Hamiltonian in a uniformly rotating frame and Larmor's theorem

1. Premises and conventions

(P1) The motion is nonrelativistic. In the inertial laboratory frame the state obeys iħ ∂ψ/∂t = H(t)ψ. SI units are used, and charges and gyromagnetic ratios carry their signs.

(P2) The total angular momentum J is Hermitian and generates rotations. For one particle J = L + S, where L = r × p, [r_j, p_k] = iħδ_jk, and the spin S commutes with r and p. For several particles J is the sum of such terms. Each vector operator W = r, p, L, S or J satisfies

[J_j, W_k] = iħ ε_jkl W_l,   (1)

with summation over repeated Cartesian indices.

(P3) The rotating frame shares its origin with the laboratory, coincides with it at t = 0, and turns with a constant angular velocity Ω along the z axis. In scalar formulas Ω denotes the z component, positive for counterclockwise rotation seen from +z. A point with rotating-frame coordinates (x, y, z) has the laboratory coordinates

R(t)(x, y, z) = (x cos Ωt − y sin Ωt, x sin Ωt + y cos Ωt, z).

The matrix R is orthogonal, and d(Rv)/dt = Ω × Rv for a constant vector v.

2. The transformation to the rotating frame

Define

U(t) = exp(iΩ·J t/ħ),   ψ′ = Uψ.   (2)

U is unitary because Ω·J is Hermitian. Since Ω is constant, the exponents at different times commute, and the exponential series can be differentiated term by term:

dU/dt = (i/ħ)(Ω·J)U = (i/ħ)U(Ω·J).   (3)

To find the action of U on a vector operator, multiply (1) by Ω_j and sum over j. Because Ω_j ε_jkl W_l = −(Ω × W)_k,

(i/ħ)[Ω·J, W] = Ω × W.

With (3), the operator W(t) = UWU⁻¹ therefore obeys

dW(t)/dt = U (i/ħ)[Ω·J, W] U⁻¹ = Ω × W(t),   W(0) = W.

By (P3), RW satisfies the same linear equation with the same initial value. The solution is unique, so

UWU⁻¹ = RW,   U⁻¹WU = R⁻¹W.   (4)

It follows that ⟨ψ′|W|ψ′⟩ = R⁻¹⟨ψ|W|ψ⟩. The right side lists the components of the laboratory expectation value along the rotating axes. This identifies ψ′ as the state in the rotating frame and fixes the sign in (2).

3. The transformed Hamiltonian

Differentiate ψ′ = Uψ, using (3) and (P1):

iħ ∂ψ′/∂t = iħ(dU/dt)ψ + UHψ = −(Ω·J)ψ′ + UHU⁻¹ψ′.

Thus ψ′ obeys a Schrödinger equation with the Hamiltonian

H′ = UHU⁻¹ − Ω·J.   (5)

The first term is the laboratory Hamiltonian referred to the rotating axes; the second comes from the time dependence of U. Equation (5) holds for any H(t) under (P1)–(P3).

Suppose that the apparatus turns with the frame, meaning UH(t)U⁻¹ = H(0). Then H′ = H(0) − Ω·J is independent of time, its expectation value in ψ′ is conserved, and the laboratory solution is

ψ(t) = U⁻¹(t) exp(−iH′t/ħ) ψ(0).   (6)

If H(0) also commutes with J_z, a common eigenstate with energy E and J_z = ħM has the rotating-frame energy

E′ = E − ħΩM.   (7)

4. A particle in a rotating potential

Take a spinless particle of mass m in a potential carried rigidly by the frame:

H(t) = p²/2m + V(R⁻¹r).

By (4) and the orthogonality of R, Up²U⁻¹ = (Rp)² = p². Likewise UV(R⁻¹r)U⁻¹ = V(R⁻¹Rr) = V(r). Equation (5) gives

H′ = p²/2m + V(r) − Ω·L.   (8)

The triple product can be rearranged as Ω·L = Ω·(r × p) = (Ω × r)·p, which leaves the order of r and p unchanged. The opposite order gives the same operator, because

p·(Ω × r) − (Ω × r)·p = −iħ ∇·(Ω × r) = 0.

Expanding a square therefore yields

(p − mΩ × r)²/2m = p²/2m − Ω·L + m(Ω × r)²/2.   (9)

Eliminating p²/2m − Ω·L between (8) and (9),

H′ = (p − mΩ × r)²/2m + V(r) − m(Ω × r)²/2.   (10)

To interpret the terms, put Π = p − mΩ × r. Since the curl of Ω × r is twice Ω, its components obey

[Π_j, Π_k] = 2iħm ε_jkl Ω_l.

The Heisenberg equations are then

dr/dt = (i/ħ)[H′, r] = Π/m,
dΠ/dt = (i/ħ)[H′, Π] = 2Π × Ω − ∇[V − m(Ω × r)²/2].

So Π/m is the velocity relative to the rotating frame. Using ∇(Ω × r)²/2 = −Ω × (Ω × r) and combining the two equations,

m d²r/dt² = −∇V − 2(mΩ × dr/dt) − mΩ × (Ω × r).   (11)

The shift of the momentum in (10) produces the Coriolis force, and the last term of (10) is the potential of the centrifugal force.

5. A magnetic moment: effective field and Larmor's theorem

Let a moment μ = γJ, with constant γ ≠ 0, lie in a uniform field B(t), so that H = −γJ·B. By (4),

UHU⁻¹ = −γ(RJ)·B = −γJ·(R⁻¹B).

Writing Ω·J as γJ·(Ω/γ), equation (5) becomes

H′ = −γJ·B_eff,   B_eff = R⁻¹B + Ω/γ.   (12)

For a static field along the rotation axis R⁻¹B = B, and

B_eff = B + Ω/γ.   (13)

This vanishes when the frame turns at the Larmor angular velocity

Ω_L = −γB.   (14)

In that frame H′ = 0, so every state ψ′ is constant. By (4) the laboratory expectation value is ⟨J⟩(t) = R(t)⟨J⟩(0), that is,

d⟨J⟩/dt = Ω_L × ⟨J⟩ = γ⟨J⟩ × B.

This is Larmor's theorem for a moment: a static uniform field rotates the state rigidly at Ω_L, whatever the angular momentum quantum number. For γ > 0 the precession is clockwise seen from the tip of B.

If the field turns with the frame, B(t) = R(t)B(0), equation (12) gives the constant field B_eff = B(0) + Ω/γ. The choice Ω = −γB_z removes its axial part and leaves the transverse part B_⊥, about which the moment precesses in the rotating frame with angular frequency |γB_⊥|.

For a particle with spin, U is the product of commuting orbital and spin factors. If H is the sum of the Hamiltonian of section 4 and −γS·B, then H′ is the sum of (10) and −γS·B_eff.

6. Larmor's theorem for orbital motion

Take a spinless particle of charge q in a static uniform field B along z, with vector potential A = B × r/2, and let V be static and symmetric about the z axis. Equation (9), with mΩ replaced by qB/2, gives

H = (p − qA)²/2m + V = p²/2m + V − (q/2m)B·L + q²(B × r)²/8m.

The orbital gyromagnetic ratio is thus γ = q/2m. Every term is invariant under rotations about z, so UHU⁻¹ = H and

H′ = p²/2m + V − (qB/2m + Ω)·L + q²(B × r)²/8m.

At Ω = Ω_L = −qB/2m the term in L disappears:

H′ = p²/2m + V + m(Ω_L × r)²/2.   (15)

To first order in B, the motion in the Larmor frame is therefore the motion without the field. The remainder is the confining potential m(Ω_L × r)²/2 = q²(B × r)²/8m, of second order in B. The proof extends by summation to several particles with a common ratio q/m and pair interactions that depend on distance alone, since rotations preserve distances.

Conversely, the kinetic term of (10) is that of a charge with qA = mΩ × r. A neutral particle in a rotating frame has the kinetic energy of a charge in a uniform field with

qB/2 = mΩ,   (16)

and the corresponding cyclotron frequency is twice the rotation frequency.

7. Atoms in a rotating harmonic trap

Consider identical neutral atoms with a pair interaction that depends on distance alone, in a trap that turns at Ω > 0:

V(r) = m(ω_x²x² + ω_y²y² + ω_z²z²)/2,
ω_x² = ω²(1 + η),   ω_y² = ω²(1 − η),   0 ≤ η < 1.

U leaves the interaction unchanged, so the orbital part of H′ is the sum of (10) over the atoms plus that interaction.

Centre of mass. Equation (11) holds for each atom with the pair forces added. These cancel in the sum over atoms, and the other forces are linear. The mean centre-of-mass coordinates X and Y therefore obey, for any interaction strength,

d²X/dt² = −(ω_x² − Ω²)X + 2(Ω dY/dt),
d²Y/dt² = −(ω_y² − Ω²)Y − 2(Ω dX/dt).

Nonzero solutions proportional to exp(−iνt) require a vanishing determinant:

(ω_x² − Ω² − ν²)(ω_y² − Ω² − ν²) − 4Ω²ν² = 0.

Expanded, this is ν⁴ − 2(ω² + Ω²)ν² + (ω² − Ω²)² − η²ω⁴ = 0, with the roots

ν_±² = ω² + Ω² ± ω√(4Ω² + η²ω²).   (17)

Their product is (ω_x² − Ω²)(ω_y² − Ω²), and ν_+² is positive. Hence ν_−² is negative in the window ω_y < Ω < ω_x, where one solution grows as exp(κt) with κ = √(−ν_−²).

Single-atom levels for η = 0. Put σ = √(ħ/mω) and a_x = (x/σ + iσp_x/ħ)/√2, and define a_y likewise. The combinations a = (a_x − ia_y)/√2 and b = (a_x + ia_y)/√2 are independent lowering operators, with occupation numbers n_a and n_b. Substitution gives the transverse energy ħω(n_a + n_b + 1) and L_z = ħ(n_a − n_b). By (7),

E′ = ħω + ħ(ω − Ω)n_a + ħ(ω + Ω)n_b.   (18)

At Ω = ω the centrifugal term cancels the transverse trap, and E′ is independent of n_a. The levels are then the Landau levels of the field (16), with spacing 2ħω.

Vortices. Describe a condensate by one single-valued wave function with phase θ. The velocity Π/m gives the flow field v = (ħ/m)∇θ − Ω × r. Take a counterclockwise loop of area Σ in the xy plane on which the wave function has no zero. The phase changes around it by 2πN_v, where the integer N_v is the net number of enclosed vortex quanta. By Stokes' theorem the circulation of v is 2πħN_v/m − 2ΩΣ. If the condensate turns with the frame on average, meaning that this circulation vanishes, the mean vortex density is

n_v = N_v/Σ = mΩ/(πħ).   (19)

8. Numerical illustration

Take a condensate of model atoms with an assumed mass m = 87 amu. The results below are the model's. Assume a spin-independent trap with ω/2π = 100 Hz and η = 0.01, and an atomic spin 1 with an assumed ratio γ = gμ_B/ħ, where g = −0.5 and μ_B is the Bohr magneton. The trap turns at Ω/ω = 0.99, so Ω/2π = 99.0 Hz.

Confinement. The centrifugal term in (10) lowers the transverse frequencies of the potential to

√(ω_x² − Ω²)/2π = 17.3 Hz,   √(ω_y² − Ω²)/2π = 9.95 Hz.

Modes. The unstable window extends from ω_y/2π = 99.50 Hz to ω_x/2π = 100.50 Hz. The chosen rotation lies below it, and (17) gives the real frequencies

ν_+/2π = 199.0 Hz,   ν_−/2π = 0.865 Hz.

For η = 0, equation (18) would give (ω + Ω)/2π = 199.0 Hz and (ω − Ω)/2π = 1 Hz, so the anisotropy lowers the slow frequency. If the anisotropic trap were turned at Ω = ω, the growth rate would be κ = ω√(√(4 + η²) − 2), with 1/κ = 0.318 s.

The squared slow frequency of the anisotropic trap dips below zero in the window ω_y < Ω < ω_x, where ν_−² = −κ², whereas that of the isotropic trap, (ω − Ω)², only touches zero at Ω = ω. The curves show ν_−²/(2π)² from (17) against Ω/ω for η = 0.01 and η = 0, with ω/2π = 100 Hz held fixed. Over this range the anisotropy lowers the curve by a nearly constant amount, which leaves ν_−² positive at the chosen rotation Ω/ω = 0.99.

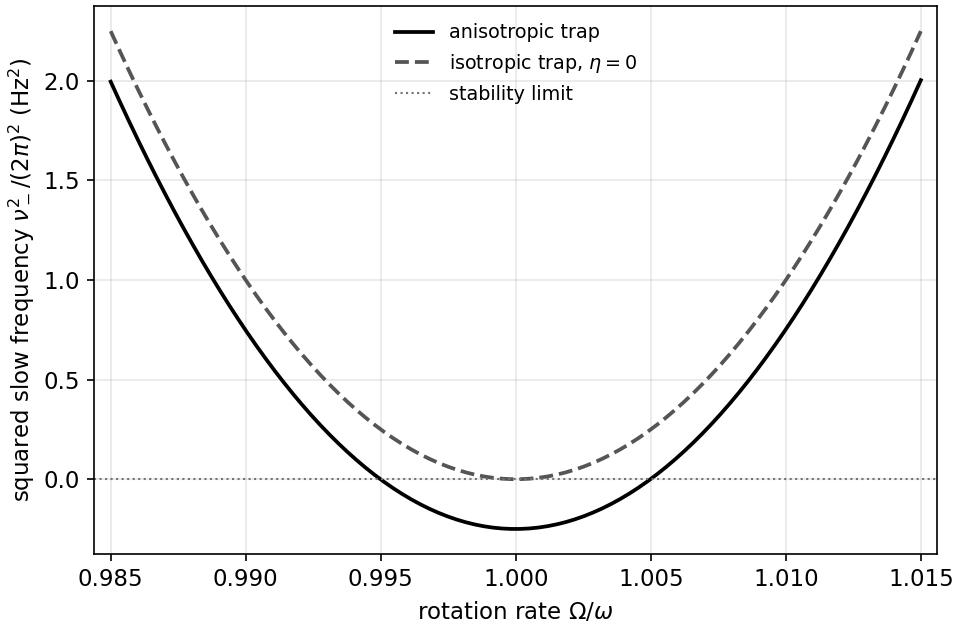

Vortices. At the chosen rotation, a condensate that turns with the frame on average has, by (19), n_v = 0.271 μm⁻², or one vortex quantum per 3.69 μm².

Spin. With no laboratory field, (13) gives an effective field of magnitude Ω/|γ| = 14.1 nT. It points along −z because γ < 0, and it separates adjacent spin levels of H′ by ħΩ. A laboratory field B_z = −Ω/γ = 14.1 nT along +z satisfies Larmor's condition (14). In that field B_eff = 0, the three spin levels of an atom are degenerate in the rotating frame, and its mean spin keeps a fixed orientation relative to the turning trap.